Mean conflict-free run of random requests over B banks, and the timing parameters inferred from it

STATEMENT

Requests reach a DRAM rank in order. Each one addresses one of B banks with probability 1/B, independently of the others. A run is a sequence of accepted requests to different banks. The first request to a bank already used in the run is a conflict, whatever its row. It ends the run and is counted as the first request of the next one. With N the number of requests in a run,

P_k = P(N ≥ k) = B! / [(B − k)! Bᵏ], k = 1, …, B,   (1)

Q(B) = mean of N = Σ_k P_k,   (2)

V(B) = variance of N = 2B − Q(B) − Q(B)²,   (3)

Q(B) = √(πB/2) − 1/3 + O(1/√B) for B → ∞.   (4)

The mean run thus grows as the square root of B: in the limit of large B, four times as many banks double it.

Timing model. Each accepted request adds a time a, and each run adds one further time c for closing its banks. Both are constants independent of B. A run therefore lasts c + aN, with mean

T(B) = c + a Q(B).   (5)

Inversion. Let T_B be the measured mean duration of M runs over B banks, for several values of B with independent request streams. Put w_B = 1/V(B), S = Σ w_B, q = Σ w_B Q(B)/S, T̄ = Σ w_B T_B/S and D = Σ w_B [Q(B) − q]², all sums running over the values of B used. The weighted least-squares estimates are

â = Σ w_B [Q(B) − q] T_B / D,  ĉ = T̄ − â q,   (6)

and the sampling errors of the data give them

var â = a²/(MD),  var ĉ = (a²/M)(1/S + q²/D),  cov(â, ĉ) = −a² q/(MD).   (7)

PROBLEM

A model DDR4 rank has 16 banks. A simulation of its controller sends uniform random requests to 2, 4, 8 or all 16 of them and logs the mean duration of M = 2500 runs in each case. The values are made for this exercise and rounded to 0.01 ns:

B = 2: T_B = 52.53 ns
B = 4: T_B = 56.02 ns
B = 8: T_B = 61.31 ns
B = 16: T_B = 68.41 ns

Find a and c with their standard errors, and the mean time per request with all 16 banks in use.

PROOF OF THE RUN LAW

The first request of a run is accepted, so P_1 = 1. After k accepted requests, k banks are in use, and the next request avoids them with probability 1 − k/B. Hence

P_(k+1) = P_k (1 − k/B),   (8)

which gives (1). Since N is a positive integer, its mean is the sum of P(N ≥ k) over k ≥ 1, which is (2).

For the variance, (8) is rewritten as k P_k = B (P_k − P_(k+1)). Summed from k = 1 to B, the right side telescopes to B, because P_1 = 1 and P_(B+1) = 0. From N² = Σ (2k − 1), with k running from 1 to N, the mean of N² is Σ (2k − 1) P_k = 2B − Q(B). Subtracting Q(B)² gives (3).

For large B, expand (1 + x/B)^B by the binomial theorem and use ∫₀^∞ xᵏ e^(−x) dx = k!. The term k = 0 contributes 1 and the others contribute P_k, so

1 + Q(B) = ∫₀^∞ e^(−x) (1 + x/B)^B dx = B ∫₀^∞ e^(−Bφ(u)) du,  φ(u) = u − ln(1 + u),   (9)

with x = Bu. The function φ rises steadily from φ(0) = 0. Setting φ = s²/2 gives u = s + s²/3 + O(s³) and du = [1 + 2s/3 + O(s²)] ds. By Watson's lemma the integral can be taken term by term:

1 + Q(B) = B [√(π/(2B)) + 2/(3B) + O(B^(−3/2))] = √(πB/2) + 2/3 + O(1/√B).

Subtracting 1 gives (4). For B = 16 the sum (2) is 4.704, and the first two terms of (4) give 4.680.

PROOF OF THE ERROR FORMULAS

Whatever bank the first request of a run addresses, the later requests are uniform and independent of it. Successive run lengths are therefore independent and share the law (1). The mean duration of M runs has variance

var T_B = a² V(B)/M.   (10)

The unknown a enters all these variances as the same factor, so the weights w_B = 1/V(B) are known before the fit. Setting the derivatives of Σ w_B (T_B − c − a Q(B))² with respect to c and a to zero gives (6).

Write â = Σ h_B T_B with h_B = w_B [Q(B) − q]/D. By (10),

var â = (a²/M) Σ h_B²/w_B = a²/(MD).

In the same way var T̄ = a²/(MS). The covariance of T̄ and â is a²/(MSD) times Σ w_B [Q(B) − q], which is zero. From ĉ = T̄ − â q the other two formulas of (7) follow.

Rounding is a separate error. If each T_B is shifted by at most ε, then â shifts by at most ε Σ |h_B|, and ĉ by at most ε Σ |w_B/S − q h_B|.

SOLUTION

Equations (2) and (3) give:

B = 2: Q = 1.500, V = 0.2500
B = 4: Q = 2.219, V = 0.8584
B = 8: Q = 3.245, V = 2.225
B = 16: Q = 4.704, V = 5.166

The sums are S = 5.808, q = 1.886, D = 3.093 and T̄ = 54.44 ns. With â in place of a in (7), the estimates and their standard errors are

a = 4.97 ns, standard error 0.057 ns,
c = 45.06 ns, standard error 0.11 ns.

The correlation coefficient of the two errors is −0.933: a slope estimated too high goes with an intercept estimated too low. Rounding, with ε = 0.00500 ns, shifts a by at most 0.0050 ns and c by at most 0.011 ns. Both bounds lie below the corresponding standard errors.

Consistency is tested by χ² = (M/a²) Σ w_B (T_B − ĉ − â Q(B))². Each datum contributes one unit of variance and each of the two fitted parameters removes one, so the mean of χ² under the model is 4 − 2 = 2. With â for a, the data give 1.3, which is below this mean.

The plot below shows the four mean durations T_B, each from M = 2500 runs, against Q(B), together with the fitted line ĉ + â Q(B). All four points lie close to the line, which has slope â and, extended to Q = 0, meets the vertical axis at ĉ = 45.06 ns.

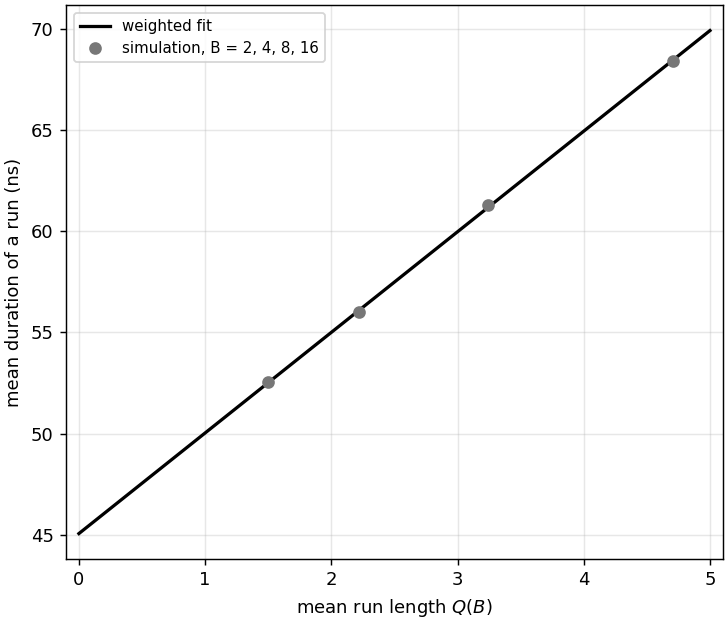

Over many runs, the law of large numbers makes the mean time per request the ratio of mean duration to mean length:

t(B) = [c + a Q(B)]/Q(B) = a + c/Q(B).   (11)

For all 16 banks t = 14.55 ns. Its variance follows from (7) with the covariance included:

var t = [a²/(M Q²)] [1/S + (Q − q)²/D],  Q = Q(16),

which gives a standard error of 0.035 ns. Leaving out the covariance would give 0.062 ns, a larger value, because the errors of a and c partly cancel in t.

By (4) and (11), the excess of the time per request over a tends to c √(2/(πB)) for large B. Within this model, halving that excess then takes four times as many banks.